# Thermal evaporation window after a laser pulse

## Statement

A laser pulse heats the end of a needle-shaped tip. At time $t=0$ the temperature rise above the base temperature $T_0$ is half of a Gaussian, centred on the apex $z=0$:

$$\theta(z,0)=\Delta_T\,e^{-z^2/(2s^2)},\qquad z\ge 0 .$$

Here $s$ is the standard deviation, $\Delta_T$ the initial apex rise and $T_p=T_0+\Delta_T$ the peak temperature. With thermal diffusivity $D$, the apex rise at later times is

$$\theta(0,t)=\frac{\Delta_T}{\sqrt{1+2Dt/s^2}} .$$

Let the evaporation rate be $K=\nu\,e^{-Q/(kT)}$, where $T$ is the apex temperature, $Q$ the barrier, $\nu$ a constant prefactor and $k$ the Boltzmann constant. The rate has fallen from its peak by the factor $e$ at

$$t_G=\frac{s^2}{2D}\left[\frac{1}{(1-r)^2}-1\right],\qquad r=\frac{kT_p^2}{(Q+kT_p)\,\Delta_T},$$

provided that $r<1$. For $kT_p^2/Q\ll\Delta_T$ this becomes the window law

$$t_G\simeq t_w=\frac{s^2}{D}\,\frac{kT_p^2}{Q\,\Delta_T},$$

in the sense that $t_G/t_w\to1$ as $kT_p^2/(Q\Delta_T)\to0$. Under the same premises $t_G>t_w$ whenever $t_G$ exists.

The smallest insulated chain of cells that shows the window law has two cells of length $s$. Its time for a fall by $e$ is

$$t_2=-\frac{s^2}{2D}\ln(1-2r),\qquad r<\tfrac12,$$

and $t_2/t_w\to1$ in the same limit.

## Premises

- Heat flows along $z$ alone, in a shank of uniform cross-section with insulated sides and an insulated apex. The shank extends to $z\to\infty$, where the rise vanishes.
- The thermal conductivity and the heat capacity per volume, and hence $D$, are uniform and do not depend on temperature. The pulse deposits no heat after $t=0$, and evaporation removes none.
- The electric field at the apex is constant, and $Q>0$ and $\nu$ do not depend on time or temperature.
- $T_0>0$ and $\Delta_T>0$.

Three dimensionless quantities shorten the algebra:

$$q=\frac{kT_p^2}{Q\Delta_T},\qquad \eta=\frac{\Delta_T}{T_p},\qquad \tau=\frac{Dt}{s^2}.$$

They give $kT_p/Q=\eta q$, hence $r=q/(1+\eta q)$, and $0<\eta<1$.

## Values for a model metal tip

The tip has an absorption zone of 1000 nm, which is identified with $s$, and a base temperature of 50 K. The diffusivity 0.5 cm²/s, the initial rise 250 K and the barrier 0.5 eV are assumed parameters. The times below therefore belong to this model and are not measured properties of tungsten.

The peak temperature is 300 K and the diffusion time $s^2/D$ is 20 ns. The temperature scale of the Arrhenius law, $kT_p^2/Q$, is 15.5 K, so $q$ = 0.0620. The window law gives $t_w$ = 1.24 ns, the full Gaussian expression $t_G$ = 1.29 ns, and the two-cell model $t_2$ = 1.26 ns.

Two further assumed barriers show the approach to the common limit:

| $Q$ (eV) | $q$ | $t_w$ (ns) | $t_2$ (ns) | $t_G$ (ns) | $t_2/t_w-1$ (%) | $t_G/t_w-1$ (%) |
|---|---|---|---|---|---|---|
| 0.25 | 0.124 | 2.48 | 2.55 | 2.69 | 2.66 | 8.58 |
| 0.5 | 0.0620 | 1.24 | 1.26 | 1.29 | 1.18 | 4.21 |
| 1 | 0.0310 | 0.620 | 0.624 | 0.633 | 0.552 | 2.09 |

In each row $t_w<t_2<t_G$, and both relative differences shrink as the barrier grows.

Both fall times approach the window law from above as $q$ decreases, and the two-cell time stays closer to it than the Gaussian one. The curves show the ratios $t_G/t_w$ and $t_2/t_w$ against $q$ at fixed $\eta$ = 0.833; the vertical line marks the model tip with the barrier of 0.5 eV.

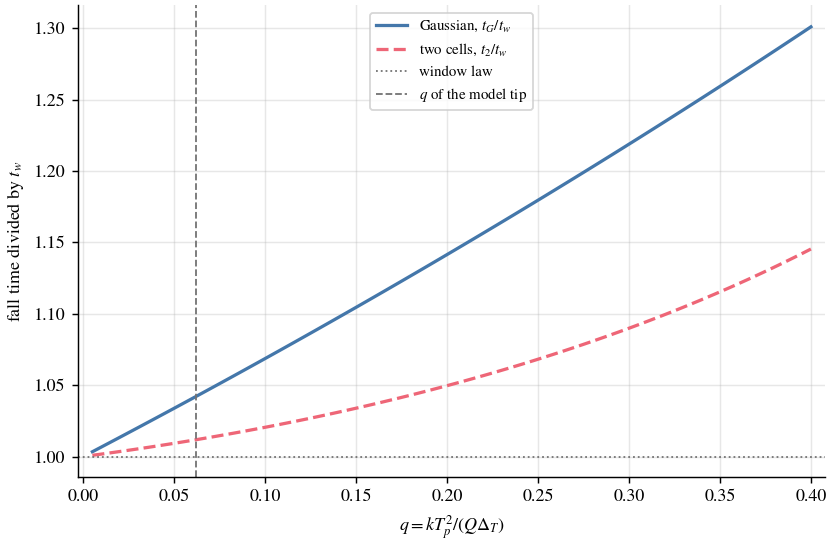

## Proof of the apex rise

The rise obeys $\partial_t\theta=D\,\partial_z^2\theta$ with $\partial_z\theta=0$ at $z=0$. Try a Gaussian whose height $A$ and variance $v$ depend on time:

$$\theta(z,t)=A(t)\,e^{-z^2/(2v(t))}.$$

Its derivatives are

$$\partial_t\theta=\left(\frac{\dot A}{A}+\frac{z^2\dot v}{2v^2}\right)\theta,\qquad
\partial_z^2\theta=\left(\frac{z^2}{v^2}-\frac1v\right)\theta .$$

The terms in $z^2$ and the terms without $z$ must match separately, so

$$\dot v=2D,\qquad \frac{\dot A}{A}=-\frac{D}{v}.$$

With $v(0)=s^2$ the first equation gives $v=s^2+2Dt$. The second then integrates to

$$\ln\frac{A}{\Delta_T}=-\int_0^t\frac{D\,dt'}{s^2+2Dt'}=-\frac12\ln\left(1+\frac{2Dt}{s^2}\right),$$

which is the stated apex rise. The function is even in $z$, so its slope at the apex vanishes and the boundary condition holds.

The heat content also checks the result. The integral of $\theta$ over the shank is $A\sqrt{\pi v/2}=\Delta_T\,s\sqrt{\pi/2}$ at every time: the height falls as the width grows.

## Proof of the window

The ratio of the peak rate to the rate at apex temperature $T$ is

$$\ln\frac{K(0)}{K(t)}=\frac{Q}{k}\left(\frac1T-\frac1{T_p}\right).$$

Setting this equal to 1 gives the temperature at which the rate has fallen by $e$:

$$T_e=\frac{T_p}{1+kT_p/Q},\qquad T_p-T_e=\frac{kT_p^2}{Q+kT_p}=r\,\Delta_T .$$

The remaining rise is $(1-r)\Delta_T$. The apex rise decreases steadily from $\Delta_T$ towards zero, so it takes this value once if $r<1$ and never if $r\ge1$. The condition $r<1$ is the same as $T_e>T_0$, or

$$\Delta_T>\frac{kT_0T_p}{Q}.$$

Solving $1/\sqrt{1+2\tau}=1-r$ for $\tau$ gives $t_G$.

**Limit.** Write the apex rise as $\Delta_T f(\tau)$. Let $f$ be smooth and strictly decreasing, with $f(0)=1$ and $f'(0)=-1$. The time of the fall by $e$ satisfies $f(\tau_e)=1-r$, and the inverse function has unit slope at $r=0$, so $\tau_e/r\to1$ as $r\to0$. Since $r=q/(1+\eta q)$ with $0<\eta<1$, also $r/q\to1$ as $q\to0$. Therefore $\tau_e/q\to1$, which is the window law. The Gaussian has $f=(1+2\tau)^{-1/2}$, whose slope at zero is $-1$.

This argument shows what the window law depends on. It needs the initial cooling rate of the apex, $D\Delta_T/s^2$, and the temperature drop $kT_p^2/Q$ that to leading order in $q$ costs one factor $e$; the drop divided by the cooling rate is $t_w$.

**Lower bound.** From $r=q/(1+\eta q)$ follows

$$\frac1{1-r}=1+\frac{q}{1-(1-\eta)q}>1+q .$$

The denominator is positive because $r<1$. Hence

$$\frac{Dt_G}{s^2}>\frac{(1+q)^2-1}{2}=q+\frac{q^2}{2}>q,$$

so $t_G>t_w$.

**Shape of the decay.** Take $t=x\,t_w$ with $x$ fixed, so that $\tau=qx$. The apex temperature is $T=T_p[1-\eta(1-f)]$, and

$$\ln\frac{K(0)}{K(t)}=\frac{1-f(qx)}{q\,[1-\eta(1-f(qx))]}\longrightarrow x\qquad(q\to0).$$

On the time scale $t_w$ the rate thus tends to the exponential $K(0)\,e^{-t/t_w}$, although the temperature itself follows an inverse square root.

## The smallest model: two cells

Divide the end of the tip into cells of length $a$, cross-section $S$ and heat capacity $c$ per volume. Let neighbouring cells exchange heat at the rate $\kappa S(u_1-u_2)/a$, where $\kappa$ is the thermal conductivity and $u_1,u_2$ are the rises. A single insulated cell keeps its temperature. Two cells are therefore the smallest insulated chain in which the apex can cool.

With $D=\kappa/c$ the heat balances are

$$\dot u_1=-\frac{D}{a^2}(u_1-u_2),\qquad \dot u_2=\frac{D}{a^2}(u_1-u_2).$$

Start with $u_1=\Delta_T$ and $u_2=0$. The apex cell then cools initially at the rate $D\Delta_T/a^2$. The choice $a=s$ makes this equal to the initial cooling rate of the Gaussian.

The chain has two modes. The sum $u_1+u_2$ is constant, and the difference $u_1-u_2$ decays at the rate $2D/s^2$. Half their sum is the rise of the apex cell:

$$u_1(t)=\frac{\Delta_T}{2}\left(1+e^{-2Dt/s^2}\right).$$

The rate has fallen by $e$ when $u_1=(1-r)\Delta_T$, that is, when $e^{-2\tau}=1-2r$. This gives the stated $t_2$. Here $f=(1+e^{-2\tau})/2$, so $f(0)=1$ and $f'(0)=-1$, and the limit argument above applies word for word: $t_2/t_w\to1$.

The window law is a lower bound here too. The condition $r<\tfrac12$ means $q<1/(2-\eta)<1$, and $r>q/(1+q)$ gives

$$\frac{Dt_2}{s^2}>\frac12\ln\frac{1+q}{1-q}=\operatorname{artanh}q>q .$$

## Comparison of the two models

| Property | Gaussian on a half-line | Two cells |
|---|---|---|
| Apex rise divided by $\Delta_T$ | $(1+2\tau)^{-1/2}$ | $(1+e^{-2\tau})/2$ |
| Expansion for small $\tau$ | $1-\tau+\tfrac32\tau^2-\dots$ | $1-\tau+\tau^2-\dots$ |
| Rise for $t\to\infty$ | 0 | $\Delta_T/2$ |
| Condition for a fall by $e$ | $r<1$ | $r<\tfrac12$ |
| Fall time divided by $t_w$ | $1+(\tfrac32-\eta)q+\dots$ | $1+(1-\eta)q+\dots$ |

The last line holds at fixed $\eta$ and follows from expanding $t_G$ and $t_2$ to second order in $q$. The leading terms agree, and the next terms differ by $q/2$. That difference comes from the second-order terms of the two cooling curves.

The long-time behaviour separates the models. On the half-line the heat spreads without end and the apex returns to $T_0$. In the two-cell chain half the initial rise remains, so the apex cell of the model tip ends at 175 K. The total fall of $\ln K$ is then 13.8 for two cells and 96.7 for the half-line. Both exceed 1, so each model has an evaporation window.

## Consequences

**Other factors.** A fall by $e^n$, with $n>0$, requires $(Q/k)(1/T-1/T_p)=n$. This is the condition for a fall by $e$ with $Q$ replaced by $Q/n$. The formulas for $t_G$ and $t_2$ therefore serve for every such factor after this replacement, as long as their conditions on $r$ hold. For a fall by ten, $n=\ln 10$, and the Gaussian expression gives 3.14 ns for the barrier of 0.5 eV. The limiting exponential gives $t_w\ln10$ = 2.86 ns.

**Pulse height.** At fixed $T_0$, $s$, $D$ and $Q$, the window law varies as $(T_0+\Delta_T)^2/\Delta_T$. Its derivative with respect to $\Delta_T$ has the sign of $\Delta_T-T_0$, so $t_w$ is smallest at $\Delta_T=T_0$:

$$t_{w,\min}=\frac{4kT_0\,s^2}{DQ}.$$

For the model tip this is 0.689 ns, and the full Gaussian expression gives 0.714 ns at the same rise. The shorter window costs rate: lowering the rise from 250 K to 50 K multiplies the peak rate by 1.59 × 10⁻¹⁷. Above $\Delta_T=T_0$ a stronger pulse raises the peak rate and lengthens $t_w$.

**Zone length.** At fixed temperatures, barrier and diffusivity, $t_G$ is proportional to $s^2$. A fall by $e$ within 1 ns requires a zone no longer than 879 nm in the model.

**Apparent mass.** Let an ion of mass $m$ and charge number $n_c$ leave the apex and travel the distance $L$ at the full speed given by the voltage $V$. Its flight time is

$$t_f=L\sqrt{\frac{m}{2n_ceV}},$$

where $e$ in this formula is the elementary charge. At fixed $V$ and $L$, the mass inferred from a flight time is proportional to its square. If the clock starts at $t=0$ but the ion leaves at $t_G$, the inferred mass is too large by the relative amount

$$\frac{\delta m}{m}=\left(1+\frac{t_G}{t_f}\right)^2-1 .$$

Take a tungsten ion of 184 amu with an assumed charge number 3, a voltage of 5000 V and a flight path of 100 mm. The flight time is 797 ns, and a departure at $t_G$ shifts the inferred mass by 0.325 %. Since $t_G$ scales as $s^2$, a shorter absorption zone reduces this shift.